## Mean time to failure of triplicated flip-flops with voter refresh

Three flip-flops store the same bit, and a voter outputs the value held by at least two of them. The voter output is also fed back: at each refresh event, all three flip-flops are reloaded with the majority value. A single upset is thereby removed, provided that no second flip-flop is upset before the refresh. The mean time to failure (MTTF) follows from the competition between these two events.

### Model and conventions

The premises are as follows.

1. The stored bit is not rewritten with new data during the time considered. All three copies are right at $t=0$.
2. Each copy is upset at the constant rate $\lambda>0$, independently of the other copies. An upset inverts the stored bit, and the rate is the same for both bit values. No event upsets two copies at once.
3. Refresh events form a Poisson process of rate $\rho\ge 0$, independent of the upsets. A refresh takes no time.
4. The voter and its feedback path make no errors.

Failure is the first instant at which two copies are wrong, because the majority is then wrong. The failure time is called $T$, and the MTTF is $M=\mathrm{E}[T]$. What happens after $T$ does not enter $M$.

Before failure the circuit is in one of two states. In state 0 all copies are right, and in state 1 exactly one copy is wrong. The transition rates are these:

- From state 0 to state 1 the rate is $3\lambda$, since any of three copies can be upset.
- From state 1 to failure the rate is $2\lambda$, since either of the two right copies can be upset.
- From state 1 back to state 0 the rate is called $\mu$.

Two processes contribute to $\mu$. A refresh corrects the wrong copy at rate $\rho$, and a second upset of that same copy inverts it back to the right value at rate $\lambda$. The two processes are independent and have constant rates, so the waiting time for the earlier of them is exponential with the rate
$$
\mu=\rho+\lambda .
$$
For modules that stay failed until they are repaired, the second contribution is absent and $\mu=\rho$. The derivations below use $\mu$ alone and hold for both cases. Their common result is
$$
\boxed{M=\frac{5\lambda+\mu}{6\lambda^{2}}}
$$

### First derivation: the survival function

Let $P_0(t)$ and $P_1(t)$ be the probabilities that the circuit is in state 0 or state 1 at time $t$ and has not failed before. The survival function is
$$
S(t)=\Pr(T>t)=P_0(t)+P_1(t).
$$

In a short time $dt$, state 0 loses the probability $3\lambda P_0\,dt$ to state 1. State 1 loses $\mu P_1\,dt$ to state 0 and $2\lambda P_1\,dt$ to failure. The balance gives
$$
\frac{dP_0}{dt}=-3\lambda P_0+\mu P_1,\qquad
\frac{dP_1}{dt}=3\lambda P_0-(2\lambda+\mu)P_1 ,
$$
with $P_0(0)=1$ and $P_1(0)=0$.

**One equation for $S$.** Adding the two equations cancels the exchange between the states:
$$
S'=-2\lambda P_1 .
$$
Hence
$$
P_1=-\frac{S'}{2\lambda},\qquad P_0=S-P_1=S+\frac{S'}{2\lambda}.
$$
Insertion into the equation for $P_1$ yields
$$
-\frac{S''}{2\lambda}=3\lambda S+\frac{3}{2}S'+\frac{2\lambda+\mu}{2\lambda}S' .
$$
Multiplying by $-2\lambda$ and collecting terms on one side gives
$$
S''+(5\lambda+\mu)S'+6\lambda^2S=0 .
$$
The initial conditions are $S(0)=1$ and $S'(0)=-2\lambda P_1(0)=0$.

**Solution.** The trial function $e^{-st}$ solves the equation if
$$
s^2-(5\lambda+\mu)s+6\lambda^2=0 .
$$
The discriminant is
$$
(5\lambda+\mu)^2-24\lambda^2=\lambda^2+10\lambda\mu+\mu^2>0 ,
$$
so there are two different real roots,
$$
\alpha,\beta=\frac{5\lambda+\mu\pm\sqrt{\lambda^2+10\lambda\mu+\mu^2}}{2},\qquad \alpha>\beta .
$$
Their sum and product are read from the quadratic equation:
$$
\alpha+\beta=5\lambda+\mu,\qquad \alpha\beta=6\lambda^2 .
$$
Both are positive, so both roots are positive.

Write $S=Ae^{-\alpha t}+Be^{-\beta t}$. The initial conditions require $A+B=1$ and $\alpha A+\beta B=0$. These two linear equations give $A=-\beta/(\alpha-\beta)$ and $B=\alpha/(\alpha-\beta)$, so that
$$
S(t)=\frac{\alpha e^{-\beta t}-\beta e^{-\alpha t}}{\alpha-\beta}.
$$

**Mean.** For a nonnegative random time, the mean is the integral of the survival function. Therefore
$$
M=\int_0^\infty S(t)\,dt
=\frac{1}{\alpha-\beta}\left(\frac{\alpha}{\beta}-\frac{\beta}{\alpha}\right)
=\frac{\alpha^2-\beta^2}{\alpha\beta(\alpha-\beta)}
=\frac{\alpha+\beta}{\alpha\beta}.
$$
With the sum and product of the roots, this becomes
$$
M=\frac{5\lambda+\mu}{6\lambda^2}.
$$
The square root has dropped out because $M$ is symmetric in the two roots.

### Second derivation: counting excursions

This derivation follows the history of the circuit and uses no differential equation. The history is divided into cycles. Each cycle begins in state 0, waits for a first upset, and then stays in state 1 until that state is left. If it is left by a return to state 0, a new cycle begins. If it is left by an upset of a second copy, the circuit has failed.

**One cycle.** Let $C$ be the time spent in state 0 during a cycle. It is the earliest of three independent exponential waiting times of rate $\lambda$, so
$$
\mathrm{E}[C]=\frac{1}{3\lambda}.
$$
In state 1, let $U$ be the waiting time for an upset of either right copy and $W$ the waiting time for a return. They are independent and exponential, with rates $2\lambda$ and $\mu$. The time spent in state 1 is $D=\min(U,W)$. It exceeds $u$ if both waiting times do, hence
$$
\mathrm{E}[D]=\int_0^\infty e^{-2\lambda u}e^{-\mu u}\,du=\frac{1}{2\lambda+\mu}.
$$
The cycle ends in failure if $U<W$. The probability of this is
$$
q=\Pr(U<W)=\int_0^\infty 2\lambda e^{-2\lambda u}\,e^{-\mu u}\,du=\frac{2\lambda}{2\lambda+\mu}.
$$

**Independence of the cycles.** At the start of every cycle all copies are right. An exponential waiting time has no memory, so the age of a copy that was not upset in earlier cycles does not matter. The cycles are therefore independent and have the same distribution. To have a sequence that does not stop, draw triples $(C_k,U_k,W_k)$ for all $k\ge1$, and let $N$ be the first $k$ with $U_k<W_k$. Then
$$
T=\sum_{k=1}^{N}(C_k+D_k).
$$

**Mean.** Let $\mathbf 1_{N\ge k}$ be 1 if cycle $k$ takes place and 0 otherwise. All terms are nonnegative, so sum and expectation may be exchanged:
$$
M=\sum_{k=1}^{\infty}\mathrm{E}\!\left[(C_k+D_k)\,\mathbf 1_{N\ge k}\right].
$$
Whether $N\ge k$ holds is decided by the first $k-1$ cycles. It is thus independent of $C_k$ and $D_k$, and its probability is $(1-q)^{k-1}$. Each expectation factorises:
$$
M=\left(\mathrm{E}[C]+\mathrm{E}[D]\right)\sum_{k=1}^{\infty}(1-q)^{k-1}
=\frac{\mathrm{E}[C]+\mathrm{E}[D]}{q}.
$$
The mean length of a cycle is
$$
\frac{1}{3\lambda}+\frac{1}{2\lambda+\mu}=\frac{5\lambda+\mu}{3\lambda(2\lambda+\mu)} .
$$
Division by $q$ gives
$$
M=\frac{5\lambda+\mu}{3\lambda(2\lambda+\mu)}\cdot\frac{2\lambda+\mu}{2\lambda}
=\frac{5\lambda+\mu}{6\lambda^2}.
$$

**A cross-check on the parts.** The mean number of cycles is $1/q$, so the mean total time in state 1 is $\mathrm{E}[D]/q=1/(2\lambda)$. The first derivation gives the same quantity as
$$
\int_0^\infty P_1\,dt=-\frac{1}{2\lambda}\int_0^\infty S'\,dt=\frac{S(0)}{2\lambda}=\frac{1}{2\lambda}.
$$
This time does not depend on $\mu$. Faster return shortens each stay in state 1, and the larger number of stays compensates for it. The gain in lifetime is time spent in state 0.

### Consequences

**Fast return.** The result can be written as
$$
M=\frac{\mu}{6\lambda^2}\left(1+\frac{5\lambda}{\mu}\right).
$$
For $\mu/\lambda\to\infty$ the ratio of $M$ to $\mu/(6\lambda^2)$ tends to 1. The relative excess over this asymptote is $5\lambda/\mu$.

In the same limit the failure time becomes exponentially distributed on the scale of $M$. To see this, set $r=\beta/\alpha$ and $t=\theta M$ with fixed $\theta>0$. From $M=(\alpha+\beta)/(\alpha\beta)$ it follows that $\beta t=\theta(1+r)$ and $\alpha t=\theta(1+r)/r$. Since $\alpha\beta=6\lambda^2$ is fixed at given $\lambda$ while $\alpha+\beta$ grows without bound, $r\to0$. Then
$$
S(\theta M)=\frac{e^{-\theta(1+r)}-r\,e^{-\theta(1+r)/r}}{1-r}\;\longrightarrow\; e^{-\theta}.
$$

**Comparison with one flip-flop.** A single flip-flop has the mean time $1/\lambda$ to its first upset. The difference is
$$
M-\frac1\lambda=\frac{\mu-\lambda}{6\lambda^2}.
$$
For flip-flops, $\mu=\rho+\lambda$, and the difference equals $\rho/(6\lambda^2)$. Triplication without refresh thus leaves the mean time unchanged, and any refresh rate $\rho>0$ raises it. For modules that stay failed and are not repaired, $\mu=0$ and $M=5/(6\lambda)$, which is shorter than $1/\lambda$.

**Numerical model.** Take an assumed upset rate $\lambda=$ 10⁻⁴ s$^{-1}$ per flip-flop and an assumed refresh rate $\rho=$ 10⁻² s$^{-1}$. The return rate is $\mu=$ 0.0101 s$^{-1}$. The mean number of cycles is 51.5, and the mean time to failure is $M=$ 1.77 × 10⁵ s. One flip-flop has 10000 s. The asymptote $\mu/(6\lambda^2)$ gives 1.68 × 10⁵ s, and $M$ exceeds it by 4.95 %.

### What each route assumes

Both routes use the premises on the voter, on the independence of the upsets and on the initial state. They differ in what they require of the rates.

**The survival function.** The balance equations require that the probability of a transition in $dt$ depends on the present state and, at most, on the time $t$. They therefore remain valid if $\lambda$ and $\mu$ are given functions of time, as under a varying particle flux. The later steps need more: the equation for $S$ was obtained with a constant $\lambda$, and its exponential solutions need a constant $\mu$ as well. In return, this route yields the whole distribution of $T$.

**Counting excursions.** This route requires cycles that are independent and identically distributed. Constant upset rates provide this, whereas a varying flux would make later cycles differ from earlier ones. The return time $W$, however, need not be exponential. Let it have any distribution on positive times, drawn afresh in each cycle and independent of the upsets of the two right copies. A return then occurs before failure with probability $\mathrm{E}[e^{-2\lambda W}]$, so
$$
q=1-\mathrm{E}\!\left[e^{-2\lambda W}\right],\qquad
\mathrm{E}[D]=\mathrm{E}\!\left[\int_0^{W}e^{-2\lambda u}du\right]=\frac{q}{2\lambda}.
$$
The sum over cycles is unchanged and gives
$$
M=\frac{1}{q}\left(\frac{1}{3\lambda}+\frac{q}{2\lambda}\right)=\frac{1}{2\lambda}+\frac{1}{3\lambda q}.
$$
For exponential $W$, $q=2\lambda/(2\lambda+\mu)$, and the boxed result returns.

**Refresh by a periodic clock.** If refreshes occur at regular intervals $\tau$, premise 3 is replaced, and the boxed formula no longer applies. A second upset of the wrong copy can start a new cycle between clock edges, so the cycles above are not identically distributed and are not suitable either. The intervals between edges can serve as cycles instead. Let the first interval begin at $t=0$. Within an interval there is no refresh, so survival is described by the function $S_0(t)$, which is $S(t)$ with $\mu=\lambda$. An interval is survived with probability $S_0(\tau)$, and the edge then restores all copies. Summing the mean time survived in each interval gives
$$
M_\tau=\int_0^\tau S_0\,dt\,\sum_{k=0}^{\infty}S_0(\tau)^k=\frac{\int_0^\tau S_0(t)\,dt}{1-S_0(\tau)} .
$$
From $S_0(0)=1$, $S_0'(0)=0$ and $S_0''(0)=-6\lambda^2$ it follows that $S_0(t)=1-3\lambda^2t^2+O(\lambda^3t^3)$. For $\lambda\tau\to0$ this gives
$$
M_\tau\sim\frac{\tau}{3\lambda^2\tau^2}=\frac{1}{3\lambda^2\tau}.
$$
Poisson refresh with the same mean rate $\rho=1/\tau$ has the asymptote $1/(6\lambda^2\tau)$, which is half as large. The factor 2 comes from the waiting time. In the limit, a first upset is uniformly distributed over its clock interval and waits $\tau/2$ on average for the next edge. With Poisson refresh the mean wait is $1/\rho=\tau$.

Replacing Poisson refresh by a clock of the same mean rate gives the two mean times to failure plotted here against $\rho$, with the upset rate held at $\lambda=$ 10⁻⁴ s$^{-1}$. At fast refresh the curves run parallel, with the clock higher by the factor 2. At slow refresh both approach the mean time of one flip-flop, and the schedule hardly matters.

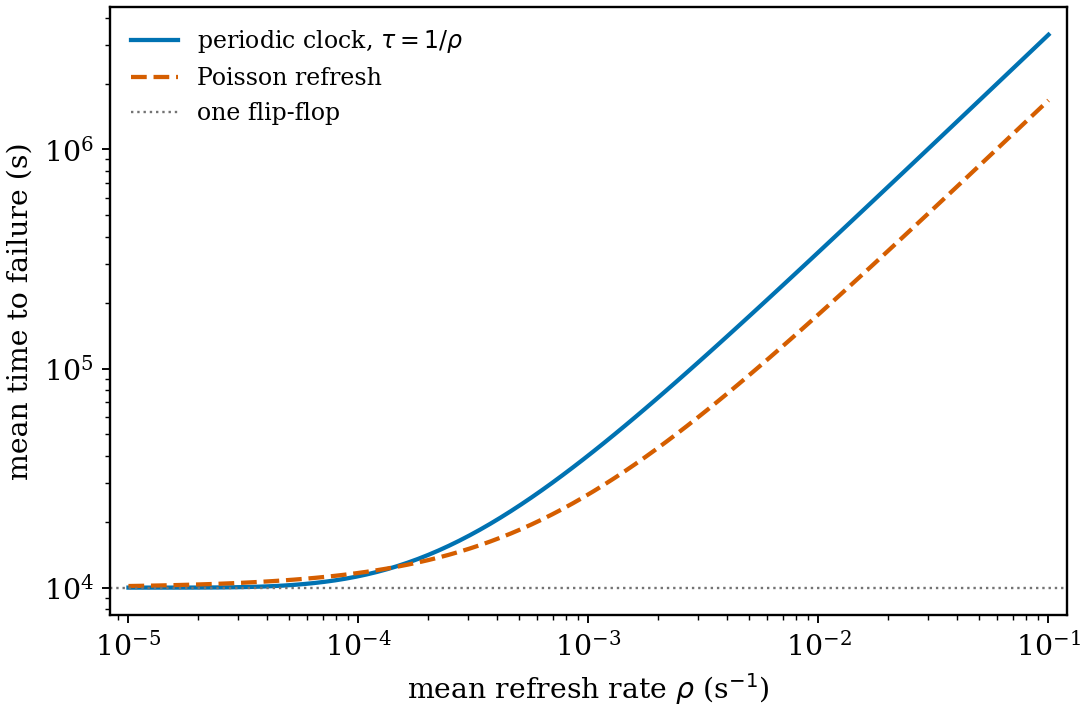

In the numerical model, a clock with $\tau=1/\rho=$ 100 s gives $M_\tau=$ 3.40 × 10⁵ s, compared with 1.77 × 10⁵ s for Poisson refresh. The exponential return time is thus a premise about the refresh schedule, and the mean refresh rate by itself does not fix the MTTF.